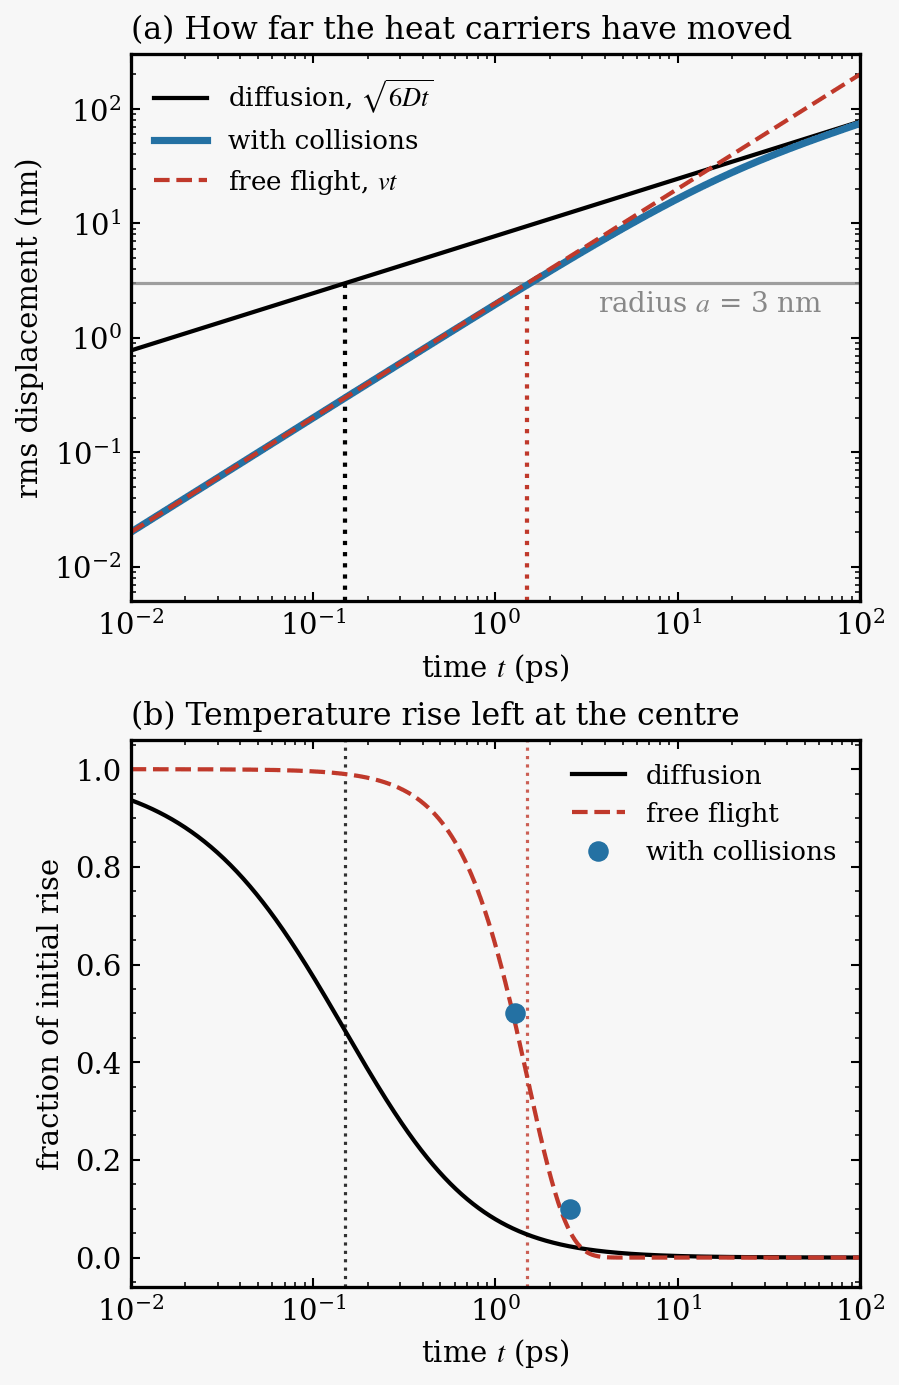

A hot spot in a solid starts with a temperature rise proportional to $e^{-r^2/a^2}$. Its heat is carried by model phonons that share one speed $v$ and scatter isotropically, with mean time $\tau$ between collisions; no particular crystal is meant. The blue points come from the Boltzmann equation.

**Task.** Order three times: the black dotted line, the red dotted line and $\tau$, which is not marked. Then name the transport regime in which the spot cools.

**Reasoning**

1. **Slopes in (a).** The blue curve starts with slope 1, which is ballistic motion, and bends towards slope ½, which is diffusion. The bend must therefore reveal $\tau$.

2. **The crossing in (a).** The black and red lines meet where $vt=\sqrt{6Dt}$. With $D=v^2\tau/3$, this is at time $2\tau$ and distance $2\Lambda$, where $\Lambda=v\tau$ is the mean free path. Halve both coordinates of the crossing: $\tau\approx7.5$ ps and $\Lambda\approx15$ nm.

3. **The grey line.** It meets the black line at $a^2/6D$ and the red one at $a/v$; the dotted lines drop from these points. Their order is already a diagnosis: black comes first only if $a<2\Lambda$. Slide the grey line up past the crossing and the order reverses. Since blue lies below both straight lines, the later of the two times is always the better guide.

4. **The test in (b).** No carrier moves farther than $vt$, so the red dashed curve is a floor for the heat left at the centre. Follow the black dotted line upwards: diffusion has already removed more than half the rise, where the floor allows a loss of only about 1%. The blue points respect the floor. The upper one practically sits on it, while the lower one stands clear, because collisions have had longer to delay the escape.

**Answer.** Black dotted line, red dotted line, $\tau$. The spot cools quasi-ballistically, on the timescale $a/v$.